# Which acid sets the rate? Response of an HNA bath to single changes

**Question.** A silicon wafer dissolves under full diffusion control in a mixture of hydrofluoric, nitric and acetic acid. I change one condition of the bath at a time: the HF content, the nitric content, the acetic acid, the diffusion film, or the split between the two active acids. In which direction does the etch rate move, and by what factor?

## Premises

The overall reaction is

$$3\,\mathrm{Si}+4\,\mathrm{HNO_3}+18\,\mathrm{HF}\rightarrow 3\,\mathrm{H_2SiF_6}+4\,\mathrm{NO}+8\,\mathrm{H_2O}.$$

Per mole of silicon it consumes 6 mol of HF and 4/3 mol of HNO₃. Acetic acid does not appear in it, so I treat it as an inert diluent.

Both acids cross the same planar film of thickness $d$ by steady diffusion, with no reaction inside the film and no other transport. I write $c_F$ and $c_N$ for the bulk concentrations of HF and HNO₃, $s_F$ and $s_N$ for their concentrations at the silicon surface, and $D_F$ and $D_N$ for their diffusivities. Each acid counts as one species with one diffusivity. Volumes add on mixing, and $d$, $D_F$ and $D_N$ keep their values unless I change them on purpose.

## From two fluxes to one rate

Let $j$ be the molar flux of dissolving silicon. Stoichiometry ties both acid fluxes to it:

$$\frac{D_F(c_F-s_F)}{d}=6j,\qquad \frac{D_N(c_N-s_N)}{d}=\frac{4}{3}\,j.$$

Surface concentrations cannot be negative, so $j$ can exceed neither of two capacities:

$$j_F=\frac{D_F c_F}{6d},\qquad j_N=\frac{3D_N c_N}{4d}.$$

Full diffusion control fixes which value $j$ takes. I use the surface law $j=k\,s_F s_N$ and let $k$ grow without bound. Since $j$ stays bounded by the capacities, the product $s_F s_N=j/k$ goes to zero. At least one acid is then exhausted at the surface, and $j$ equals the smaller capacity. With the molar volume $V_m$ of silicon, the etch rate is

$$v=V_m\min(j_F,j_N)=\frac{V_m}{d}\min\!\left(\frac{D_F c_F}{6},\frac{3D_N c_N}{4}\right).$$

The position of a bath relative to the crossover is given by the ratio of capacities,

$$\rho=\frac{j_F}{j_N}=\frac{2D_F c_F}{9D_N c_N}.$$

For $\rho<1$ the rate is HF-limited, and for $\rho>1$ it is nitric-limited. The ridge of the composition diagram lies at $\rho=1$, which means

$$\frac{c_F}{c_N}=\frac{9}{2}\,\frac{D_N}{D_F}.$$

On the HF-limited side the surplus nitric acid remains at the surface with concentration $s_N=c_N(1-\rho)$. This follows from inserting $j=j_F$ into the nitric flux equation.

## The starting bath

All material parameters here are assumed, so the rates belong to this model bath. The HF stock contains an assumed 28000 mol/m³ and the nitric stock an assumed 16000 mol/m³. The assumed diffusivities are $D_F$ = 1.5 × 10⁻⁹ m²/s and $D_N$ = 10⁻⁹ m²/s, the assumed film thickness is 0.02 mm, and the assumed molar volume is 12 cm³/mol.

I mix volume fractions $\phi_F$ = 0.3 of HF stock, $\phi_N$ = 0.25 of nitric stock and 0.450 of acetic acid. The bulk concentrations are $c_F$ = 8400 mol/m³ and $c_N$ = 4000 mol/m³.

Their ratio is 2.10, while the ridge lies at 3. The bath is therefore on the HF-limited side, with $\rho$ = 0.700. Its etch rate is $v_0$ = 1260 nm/s, and nitric acid remains at the surface at 1200 mol/m³.

## Prediction by reasoning

Suppose a change multiplies the HF capacity by $p$ and the nitric capacity by $q$. Starting from $\rho<1$, the rate changes by the factor

$$\frac{v}{v_0}=\frac{\min(p\,j_F,\;q\,j_N)}{j_F}=\min\!\left(p,\frac{q}{\rho}\right).$$

I now go through the changes, returning to the starting bath each time.

**A. A little more HF.** I multiply the HF fraction by 1.2 and remove an equal volume of acetic acid. HF is the scarce acid, so the rate must rise. The ridge is reached when the HF fraction has grown by the factor $1/\rho$ = 1.43. This change stops short of it, so the rate rises in full proportion, by 20 percent.

**B. Much more HF.** I multiply the HF fraction by 1.8, again at the expense of acetic acid. The rate rises at first, but the bath crosses the ridge on the way. From there nitric acid sets the rate, and its supply has not changed. The gain stops at the factor $1/\rho$, a rise of 42.9 percent.

**C. A little less nitric acid.** I multiply the nitric fraction by 0.8 and fill up with acetic acid. The surplus at the surface shrinks, but it does not vanish as long as the factor exceeds $\rho$. It does, so the rate stays where it was.

**D. Much less nitric acid.** With the factor 0.5 the nitric capacity drops below the HF capacity. The first part of the cut consumes the surplus without cost, and the remainder costs rate. The result is $q/\rho$, a fall of 28.6 percent. This is smaller than the cut in nitric acid itself.

**E. More acetic acid.** I add acetic acid until the total volume is 1.25 times the original. Both concentrations fall by the same factor, so their ratio and $\rho$ do not move. The rate falls by 20 percent, and HF remains the limiting acid.

**F. A thinner film.** Stronger stirring is represented by multiplying $d$ by 0.5. Both capacities grow by the inverse factor, so the rate doubles. The ridge stays in place because $d$ cancels from $\rho$.

**G. Nitric stock exchanged for HF stock.** I keep the acetic fraction fixed and move a volume fraction $\delta$ = 0.1 from nitric stock to HF stock. HF is scarce, which suggests a gain. Yet this exchange raises one capacity and lowers the other:

$$p=1+\frac{\delta}{\phi_F},\qquad q=1-\frac{\delta}{\phi_N}.$$

The rate exceeds $v_0$ when $p>1$ and $q>\rho$, hence for $0<\delta<(1-\rho)\phi_N$. The upper bound is 0.0750. My exchange goes beyond it, so the rate must fall, although the scarce acid was increased. The predicted factor is $q/\rho$ = 0.857.

## Check by calculation

For each bath I recompute the concentrations from the volume fractions, then both capacities, and take the smaller one. Capacities are in mol m⁻² s⁻¹ and rates in nm/s.

| Change | $j_F$ | $j_N$ | $v$ | $v/v_0$ | Limiting acid |
|---|---|---|---|---|---|
| Start | 0.105 | 0.150 | 1260 | 1 | HF |
| A, more HF | 0.126 | 0.150 | 1512 | 1.20 | HF |
| B, much more HF | 0.189 | 0.150 | 1800 | 1.43 | HNO₃ |
| C, less HNO₃ | 0.105 | 0.120 | 1260 | 1 | HF |
| D, much less HNO₃ | 0.105 | 0.0750 | 900 | 0.714 | HNO₃ |
| E, more acetic acid | 0.0840 | 0.120 | 1008 | 0.800 | HF |
| F, thinner film | 0.210 | 0.300 | 2520 | 2 | HF |
| G, HNO₃ to HF | 0.140 | 0.0900 | 1080 | 0.857 | HNO₃ |

The calculated factors agree with the predictions. Rows B and D both end on the nitric-limited side, but they reach it from opposite directions: B by raising the HF capacity above a fixed nitric capacity, D by lowering the nitric capacity below a fixed HF capacity. That is why one change speeds up the etch and the other slows it down.

## How far should the exchange go?

Change G overshot, so I look for the best exchange at fixed acetic fraction. With growing $\delta$ the HF capacity rises and the nitric capacity falls. The smaller of the two is largest where they meet, at $\rho p=q$:

$$\rho\left(1+\frac{\delta}{\phi_F}\right)=1-\frac{\delta}{\phi_N}
\quad\Longrightarrow\quad
\delta^*=\frac{1-\rho}{\rho/\phi_F+1/\phi_N}.$$

For the starting bath $\delta^*$ = 0.0474. The best mixture has an HF fraction of 0.347 and a nitric fraction of 0.203. Its concentration ratio is 3, which is the ridge value. The rate there is 1460 nm/s, or 15.8 percent above $v_0$.

This gain is smaller than the one in change B. There the additional HF displaced inert acetic acid and left the nitric supply intact. Here each portion of HF displaces nitric acid, so the two capacities meet at a lower level.

HF stock in place of acetic acid is compared here with HF stock in place of nitric stock, for the same added volume fraction $\delta$ and with the film thickness, the diffusivities and the stock concentrations of the starting bath. Both rates rise along the same line up to $\delta^*$ = 0.0474. Beyond it the exchange against nitric stock loses rate and drops below $v_0$ at $\delta$ = 0.0750, while the exchange against acetic acid climbs on to a plateau at 1800 nm/s.

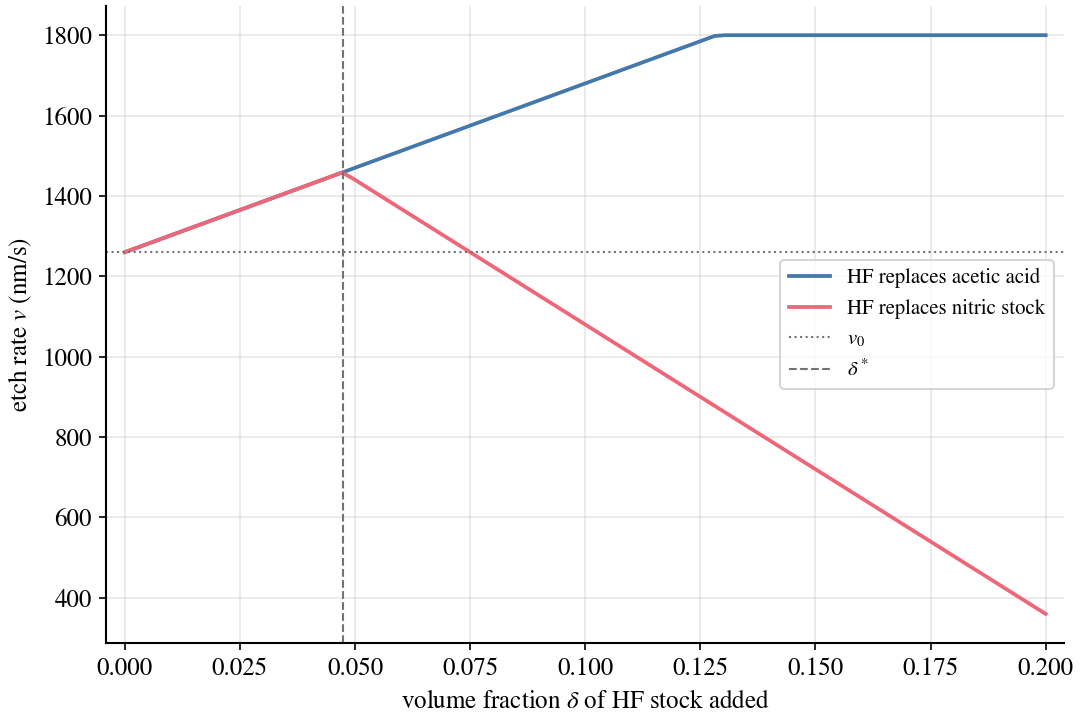

## A change that moves the ridge

In changes A to G the ridge stayed in place and the bath moved or kept its position. The opposite case is a change of $D_N$ alone. I multiply $D_N$ by 0.5, the factor applied to the nitric fraction in D, and leave the composition untouched.

The rate contains $D_N$ and $c_N$ as the product $D_N c_N$. The rate must therefore fall by the same factor as in D, to 900 nm/s. The path through the diagram is different, though. In D the concentration ratio rose to 4.20 and passed a ridge fixed at 3. Now the ratio stays at 2.10, while the ridge moves down to 1.50 and passes the bath.

If $D_F$ and $D_N$ are multiplied by a common factor, the ridge does not move, and the rate changes by that factor. In this respect a common change of the diffusivities acts like the inverse change of film thickness in F.

## Answer

For an HF-limited bath, the response to any of these changes is $\min(p,q/\rho)$. More HF in place of acetic acid raises the rate in proportion up to the factor $1/\rho$, and no further. Less nitric acid costs nothing down to the factor $\rho$, and rate beyond that. Dilution with acetic acid and a change of film thickness scale the rate without changing the limiting acid. Exchanging nitric stock for HF stock raises the rate for $0<\delta<(1-\rho)\phi_N$ and lowers it beyond that bound.